\section*{Silicon grass from polymer-thickness fluctuations}

I take $n$ floor sites per unit area. In each of $N$ cycles the polymer thickness at a site is a fresh Gaussian draw with spread $\sigma$. The removal step clears the mean thickness plus a margin $M\ge 0$. A thicker draw leaves a seed, which I let persist to the end. With $x=M/\sigma$, the failure probability per site and cycle is
\begin{equation}
p(x)=\int_x^\infty\frac{e^{-t^2/2}}{\sqrt{2\pi}}\,dt=\tfrac12\,\mathrm{erfc}\!\left(\frac{x}{\sqrt2}\right).
\end{equation}
A site stays clean with probability $(1-p)^N$, so the expected density of seeded sites is
\begin{equation}
\rho=n\left[1-(1-p)^N\right].
\end{equation}

\paragraph{Dimensions.} The model never couples lateral to vertical length, so I count them as separate dimensions. Then $\rho/n$ depends on $N$ and $M/\sigma$, and $\rho$ is linear in $n$.

\paragraph{Cycle number.} For $Np\ll1$,
\begin{equation}
\rho= nNp\left[1-\tfrac12(N-1)p+\dots\right].
\end{equation}
The product $nNp$ counts failures, including repeats at one site. For $Np\gg1$, $\rho$ approaches $n$ with deficit $n(1-p)^N$. The two leading forms meet at $Np=1$.

\paragraph{Margin and spread.} For small $M$ or large $\sigma$, I expand about $x=0$:
\begin{equation}
p=\frac12-\frac{x}{\sqrt{2\pi}}+\dots,\qquad
\frac{\rho}{n}=1-2^{-N}\left(1+Nx\sqrt{\tfrac2\pi}+\dots\right),
\end{equation}
the second for $Nx\ll1$. For large $M$ or small $\sigma$, repeated integration by parts gives
\begin{equation}
p=\frac{e^{-x^2/2}}{x\sqrt{2\pi}}\left(1-\frac1{x^2}+\dots\right).
\end{equation}
The leading forms of $p$ meet at $x=$ 0.647.

\paragraph{Needed margin.} A target $\rho_*<n$ requires $p_*=1-(1-\rho_*/n)^{1/N}$. Since $p_*$ does not contain $\sigma$, the needed margin $M_*$ is proportional to $\sigma$. With $L=-\ln p_*$ large, the logarithm of the tail form reads $x^2/2+\ln x+\tfrac12\ln2\pi\simeq L$. I insert $x^2\simeq2L$ in the slow term:
\begin{equation}
M_*\simeq\sigma\sqrt{2L-\ln(4\pi L)}.
\end{equation}
For $\rho_*\ll n$, $L\simeq\ln(nN/\rho_*)$. At fixed $\rho_*/n$, the limit $N\to\infty$ gives $M_*\sim\sigma\sqrt{2\ln N}$. At the small-$n$ end, $M_*\simeq\sigma\sqrt{2\pi}\,(\tfrac12-p_*)$, which vanishes at $n=\rho_*/(1-2^{-N})$.

\paragraph{Rough-mask numbers.} Sputtered-mask residue raises $\sigma$ to 10 nm from an assumed 8 nm. I also assume $M=$ 40 nm and $n=$ 10⁸ cm$^{-2}$, and run 200 cycles.

\begin{center}
\begin{tabular}{lcc}
$\sigma$ (nm) & 8 & 10\\
$\rho$ (cm$^{-2}$) & 5730 & 6.31 × 10⁵\\
$M_*$ (nm) & 45.8 & 57.3
\end{tabular}
\end{center}

Here $\rho_*=$ 100 cm$^{-2}$. The rougher mask multiplies the seed density by 110. For the rough mask, doubling $N$ raises $M_*$ by 1.16 nm. The bare $\sigma\sqrt{2\ln N}$ gives 32.6 nm, short of $M_*$, because under the root it omits $2\ln(n/\rho_*)$, which here exceeds the also omitted $\ln(4\pi L)$.

The rough mask, $\sigma=$ 10 nm, is compared with $\sigma=$ 8 nm in the plot of $\rho$ against $M$, with $n=$ 10⁸ cm$^{-2}$ and $N=$ 200 held fixed. Both curves start on the plateau $\rho\simeq n$ and then fall ever more steeply, but the rough-mask curve falls later and reaches $\rho_*$ only at a larger margin.

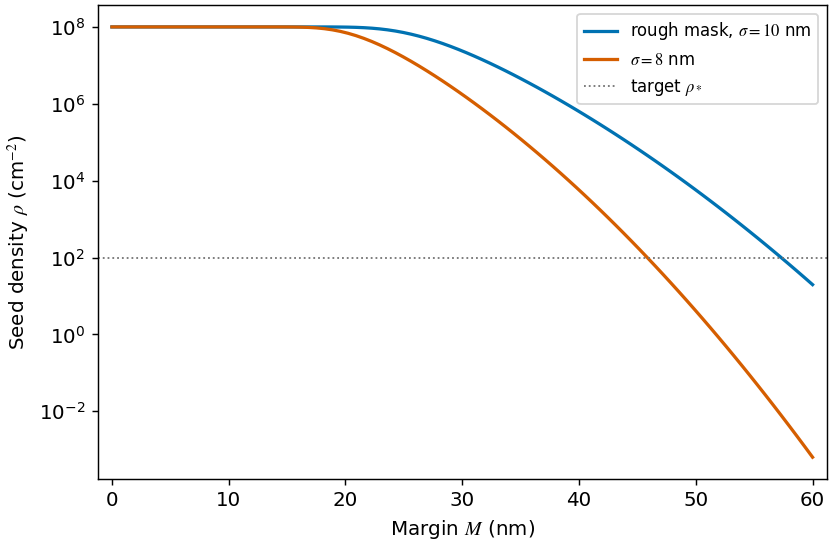

The crossover $Np=1$ lies at $M=$ 25.8 nm for the rough mask and this $N$. At the assumed margin it lies at $N=$ 3.16 × 10⁴ for the rough mask, or at $\sigma=$ 15.5 nm for this $N$.